# Pattern shift from the orientation derivative of the growth rate

## Conventions and claim

I take $z$ along the wafer normal and $x$ along the shift axis, in the wafer plane. The buried-layer edge runs along $y$, nothing depends on $y$, and the crystal fills $z<h(x,t)$. The buried layer stays fixed in the substrate. Its edge is marked by a smooth monotone step in the initial surface $h_i(x)=h(x,0)$, which joins two terraces parallel to the wafer plane. The step height $d=h_i(+\infty)-h_i(-\infty)$ is signed, positive for a rising edge and negative for a falling one.

The slope is $p=\partial_x h$ and the slope angle is $\theta=\arctan p$, in radians, positive where the surface rises toward $+x$. In $(x,z)$ components the outward normal and the tangent are

$$\mathbf n=(-\sin\theta,\ \cos\theta),\qquad \boldsymbol\tau=(\cos\theta,\ \sin\theta).$$

My growth law is that any point which stays on the surface has a velocity whose component along $\mathbf n$ is $R(\theta)$. I take $R$ to be positive, smooth, and independent of position, time and curvature. Primes on $R$ mean derivatives with respect to $\theta$, and a subscript $0$ means the value at the wafer orientation $\theta=0$. The thickness grown on the terraces in a time $t$ is then $T=R_0t$.

The shift $s$ is the displacement of the surface edge from its initial position, positive toward $+x$. By a shallow edge I mean the limit in which the initial profile is scaled down in height at fixed width and fixed $T$. In that limit I claim

$$\frac{s}{T}=-\frac{R_0'}{R_0}=-\left.\frac1R\frac{dR}{d\theta}\right|_{\theta=0}.\tag{1}$$

## Route 1: the height equation and its first moment

A point that stays on the surface at fixed $x$ has velocity $(0,\partial_t h)$. Its normal component is $\cos\theta\,\partial_t h$, so the growth law becomes

$$\partial_t h=F(p),\qquad F(p)=\sqrt{1+p^2}\;R(\arctan p).\tag{2}$$

With $F=R/\cos\theta$ and $d/dp=\cos^2\theta\;d/d\theta$, the first two derivatives are

$$F_p=R'\cos\theta+R\sin\theta,\qquad F_{pp}=(R+R'')\cos^3\theta.\tag{3}$$

At zero slope these give $F(0)=R_0$, $F_p(0)=R_0'$ and $F_{pp}(0)=R_0+R_0''$.

I first put $h=R_0t+\varepsilon u(x,t)$ and keep the terms of first order in $\varepsilon$. Equation (2) reduces to

$$\partial_t u=R_0'\,\partial_x u,\qquad u(x,t)=u(x+R_0't,\,0).$$

The profile keeps its shape and moves by $s=-R_0't$. Division by $T=R_0t$ gives (1).

To bound what the linearisation drops, I return to the full equation and define the edge position as the centroid of the slope,

$$X(t)=\frac1d\int_{-\infty}^{\infty}x\,p\,dx.$$

The normalisation $\int p\,dx=d$ holds at all times, because both terraces rise at the rate $R_0$. I assume that the profile stays smooth and that $p$ decays fast enough for $xp$ to be integrable and to vanish at infinity. Differentiating (2) with respect to $x$ gives the conservation law

$$\partial_t p=\partial_x\,[F(p)-R_0],$$

in which I have subtracted the constant $R_0$ so that the bracket vanishes on the terraces. I multiply by $x$ and integrate by parts. The boundary term is zero by the decay assumption, and

$$\frac{dX}{dt}=-\frac Jd,\qquad J=\int_{-\infty}^{\infty}[F(p)-R_0]\,dx.$$

The integral $J$ is constant in time. Indeed $\partial_t p=F_p\,\partial_x p$, so

$$\frac{dJ}{dt}=\int_{-\infty}^{\infty}F_p^2\;\partial_x p\;dx=0,$$

since the integrand is the $x$ derivative of a function of $p$, and $p$ is zero at both ends. I can therefore evaluate $J$ on the initial slope $p_i=\partial_x h_i$. The centroid moves uniformly, and with $s=X(t)-X(0)$,

$$\frac sT=-\frac{1}{R_0\,d}\int_{-\infty}^{\infty}[F(p_i)-R_0]\,dx.\tag{4}$$

Taylor's theorem gives $F(p_i)-R_0=R_0'p_i+\tfrac12F_{pp}(\xi)\,p_i^2$, with $\xi$ between $0$ and $p_i$. The linear term integrates to $R_0'd$ and reproduces (1). For a monotone edge $\int p_i^2\,dx\le p_{\max}|d|$, where $p_{\max}$ is the largest value of $|p_i|$. If $M$ is the largest value of $|F_{pp}|$ over the slopes present, then

$$\left|\frac sT+\frac{R_0'}{R_0}\right|\le\frac{M\,p_{\max}}{2R_0}.\tag{5}$$

The right side vanishes in the shallow limit, which proves (1) for the centroid. Keeping the quadratic term explicitly, I get

$$\frac sT=-\frac{R_0'}{R_0}-\frac{R_0+R_0''}{2R_0\,d}\int_{-\infty}^{\infty}p_i^2\,dx+O(p_{\max}^2).\tag{6}$$

## Route 2: the envelope of moving tangent lines

Here I start again from the growth law and describe the surface by its tangent lines, with no equation for the height. I take an edge with a single inflection point and nonzero curvature elsewhere. On each of the two arcs that meet at the inflection point, $\theta$ varies monotonically and can label the points. Let $\mathbf r(\theta,t)$ be the point of one arc at which the slope angle is $\theta$. The tangent line there lies at a signed distance

$$P(\theta,t)=\mathbf n(\theta)\cdot\mathbf r(\theta,t)$$

from the origin.

At fixed $\theta$ the normal is fixed, so $\partial_tP=\mathbf n\cdot\partial_t\mathbf r$. The point $\mathbf r(\theta,t)$ stays on the surface, so this normal velocity is $R(\theta)$. Integration in time gives

$$P(\theta,t)=P_i(\theta)+R(\theta)\,t.\tag{7}$$

Each tangent line thus advances parallel to itself at the rate of a flat surface of the same orientation.

To recover the surface from its tangents I use $d\mathbf n/d\theta=-\boldsymbol\tau$ and $d\boldsymbol\tau/d\theta=\mathbf n$. The vector $\partial_\theta\mathbf r$ lies along the surface and has no normal component, so $\partial_\theta P=-\boldsymbol\tau\cdot\mathbf r$. Both components of $\mathbf r$ are now known:

$$\mathbf r=P\,\mathbf n-(\partial_\theta P)\,\boldsymbol\tau.$$

Substituting (7), I find

$$\mathbf r(\theta,t)=\mathbf r_i(\theta)+t\,[R\,\mathbf n-R'\,\boldsymbol\tau].\tag{8}$$

A point of given orientation travels on a straight line. Its tangential velocity $-R'$ arises because neighbouring tangent lines advance at different rates, which makes their intersection slide along them. In components, the displacement is

$$\Delta x=-t\,(R\sin\theta+R'\cos\theta),\qquad \Delta z=t\,(R\cos\theta-R'\sin\theta).\tag{9}$$

Expansion about the wafer orientation gives

$$\Delta x=-R_0't-(R_0+R_0'')\,t\,\theta+O(\theta^2),\qquad \Delta z=R_0t+O(\theta^2).$$

In the shallow limit every angle on the edge tends to zero. The spread of $\Delta x$ over the edge is of first order in the angle and vanishes relative to the fixed width. The spread of $\Delta z$ is of second order and vanishes relative to the step height, which is of first order. The whole edge is therefore translated by $(-R_0't,\ R_0t)$, and the ratio of these two components is (1).

The construction also tells me how long the surface stays smooth. Differentiating $\mathbf r=P\mathbf n-(\partial_\theta P)\boldsymbol\tau$ gives $\partial_\theta\mathbf r=\rho\,\boldsymbol\tau$, where

$$\rho=-(P+\partial_\theta^2P)=\rho_i(\theta)-(R+R'')\,t\tag{10}$$

is the signed radius of curvature, positive on the hollow arc at the foot of the edge. While $\rho$ keeps its sign, the curve (8) has the tangent $\boldsymbol\tau(\theta)$ and the normal velocity $R(\theta)$, so it obeys the growth law. The two arcs stay joined, because they receive the same displacement at the angle of the inflection point. For $R+R''>0$ the foot sharpens and the shoulder becomes blunter, and the smooth solution ends when $\rho$ first reaches zero.

## Checks on the sign and on the agreement

For a sign check I choose the law $R=V_z\cos\theta-V_x\sin\theta$, with $V_z>0$, over angles where it is positive. This is $\mathbf V\cdot\mathbf n$, the normal velocity of a surface that is translated rigidly with velocity $\mathbf V=(V_x,V_z)$. Equation (1) returns $s/T=V_x/V_z$, as the translation requires. This law also has $R+R''=0$, so (10) leaves every radius of curvature unchanged.

The routes agree at finite slope too. For a rising edge with one inflection point, let $W(q)$ be the horizontal distance between the two points of slope $q$. Slicing the area under $p_i(x)$ into horizontal strips gives

$$\int_0^{p_{\max}}W\,dq=d,\qquad J=\int_0^{p_{\max}}F_p(q)\,W(q)\,dq.$$

Comparison of (3) with (9) shows that $\Delta x=-tF_p$. The centroid shift (4) of the first route is thus the mean of the displacements (9) of the second, taken with the weight $W(q)/d$.

## Si(001) with a symmetric smooth minimum

Let $\vartheta$ be the slope angle measured from the (001) plane, in the same sense as $\theta$. I take as a premise that the rate $R_c(\vartheta)$ is smooth and even, with a minimum at $\vartheta=0$. A wafer whose plane has the miscut angle $\mu$ along the shift axis then has $R(\theta)=R_c(\theta+\mu)$.

On the on-axis wafer, $\mu=0$, evenness gives $R_0'=0$. **By (1), a shallow edge on on-axis Si(001) with such a minimum has zero pattern shift.**

At finite slope, (4) gives the remaining motion. Near the minimum $F(p)>R_0$ for $p\ne0$, so $s$ has the sign opposite to $d$, and each edge moves toward its lower terrace. Since $F$ is even, mirror-image edges have equal and opposite shifts. A recess bounded by two such edges, far enough apart to be treated separately, narrows about a fixed centre.

For numbers I assume the model rate and profile

$$R_c=R_*\,(1+b\sin^2\vartheta),\qquad h_i=\frac d2\left(1+\tanh\frac xw\right),$$

with assumed parameters $b$ = 2, $|d|$ = 100 nm and $w$ = 2000 nm. The scale $R_*$ cancels from the shift at given thickness, which I set to $T$ = 5000 nm. The results below belong to this model. Equation (1) becomes

$$\frac sT=-\frac{b\sin2\mu}{1+b\sin^2\mu}.\tag{11}$$

For a small positive $\mu$ the [001] axis leans toward $+x$ and the pattern moves toward $-x$, with $s/T=-2b\mu$ to first order in $\mu$.

Before using (4) I check smoothness. With $K=1+2b$, the model has $R+R''=R_*(K-3b\sin^2\vartheta)$, whose magnitude is at most $KR_*$, and it has $R_0\ge R_*$. The largest value of $|\partial_x^2h_i|$ is $2|d|/(3\sqrt3\,w^2)$, and $|\rho_i|$ is at least the reciprocal of this. By (10), no corner forms for thicknesses below

$$T_b=\frac{3\sqrt3\,w^2}{2K|d|}.$$

Here $T_b$ = 2.08 × 10⁴ nm, which exceeds the chosen $T$.

The profile has $p_{\max}=|d|/2w$ = 0.0250 and $\int p_i^2\,dx=d^2/3w$. On the on-axis wafer, (6) then gives the leading term

$$\frac sT\simeq-\frac{Kd}{6w},$$

or a shift of -208.3 nm for the rising edge. By (9) the steepest point has $\Delta x/T\simeq-Kd/2w$, three times the centroid value at this order; the unexpanded displacement is -624.6 nm. At finite slope the shift therefore depends on the feature that I track, while both measures vanish in the shallow limit.

The table gives the centroid shifts from (4), without expansion, beside the prediction (11).

| Miscut $\mu$ (rad) | Rising edge (nm) | Falling edge (nm) | Mean of the two (nm) | Shift from (11) (nm) |
|---|---|---|---|---|
| 0 | -208.3 | 208.3 | 0 | 0 |
| 0.03 | -806.2 | -390.8 | -598.5 | -598.6 |

The second term of (6) changes sign with $d$, so it cancels from the mean, which differs from (1) at order $p_{\max}^2$ in $s/T$. The same term sets the leading change of width; from the table, a recess on the on-axis wafer narrows by 416.6 nm.

As a numerical comparison of the routes, I build the grown rising edge point by point from (9) and take its centroid. The shifts are -208.3 nm on axis and -806.2 nm with the miscut, matching the table. When I reduce the step height a hundredfold on the miscut wafer, (4) gives $s/T$ = −0.1201, against the limit −0.1197 from (11).

The shifts of the rising and the falling edge close in on a common value as the step height shrinks: zero on the on-axis wafer, and the -598.6 nm given by (11) for the miscut $\mu$ = 0.03 rad. The curves are the centroid shifts (4) against $|d|$, at fixed $b$ = 2, $w$ = 2000 nm and $T$ = 5000 nm. Each pair opens almost linearly and symmetrically about its shallow limit, as the second term of (6) predicts.

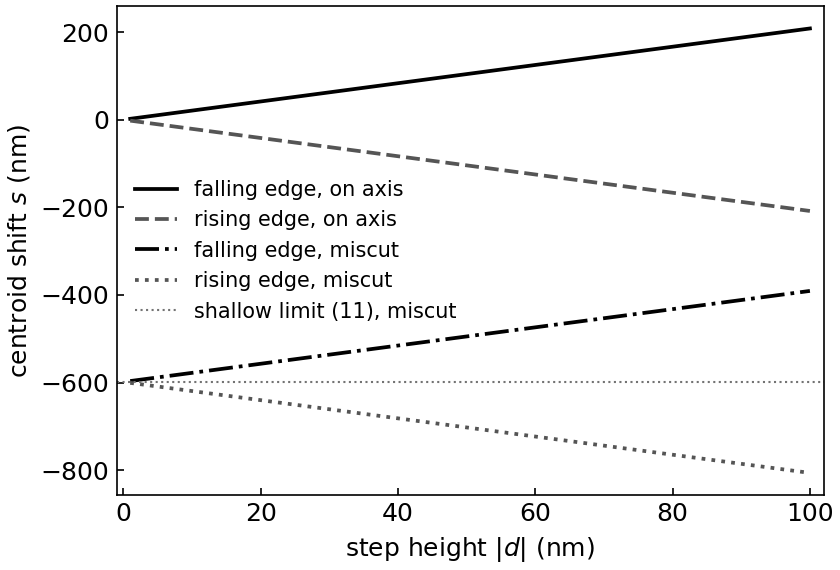

## What each route assumes

**Both routes** assume a straight edge, a buried layer that stays fixed, and a normal rate that is a function of the local orientation alone. This premise excludes any dependence of the rate on position through the gas supply or the doping, and any transport along the surface driven by curvature. Both take the shallow limit at fixed width and thickness.

Both also need a single derivative $R_0'$ at the wafer orientation. A monotone edge samples slopes of one sign, so for a cusped law $R=R_0(1+\gamma|\theta|)$, with $\gamma>0$, I can run either route on one branch. The shallow limit is then $s/T=-\gamma$ for a rising edge and $+\gamma$ for a falling one. The zero shift of each separate edge on Si(001) thus rests on the smoothness of the minimum: the cusped law is even too, yet it shifts each edge.

**Route 1** assumes a single-valued height that remains smooth throughout growth, and a slope that decays fast enough for the centroid to exist and the boundary term to vanish. It uses monotonicity for the bound (5) and places no condition on the number of inflection points. It delivers the shift of the centroid, with an error bound, and takes the duration of smoothness as a premise.

**Route 2** assumes that the edge splits into arcs of nonzero curvature, on which the angle labels the points, and that $\rho$ in (10) has not reached zero. It needs neither a centroid nor a decay rate for the slope. It delivers the path of each orientation separately, and through (10) it supplies the range of thickness over which the smoothness premise of Route 1 holds for such an edge.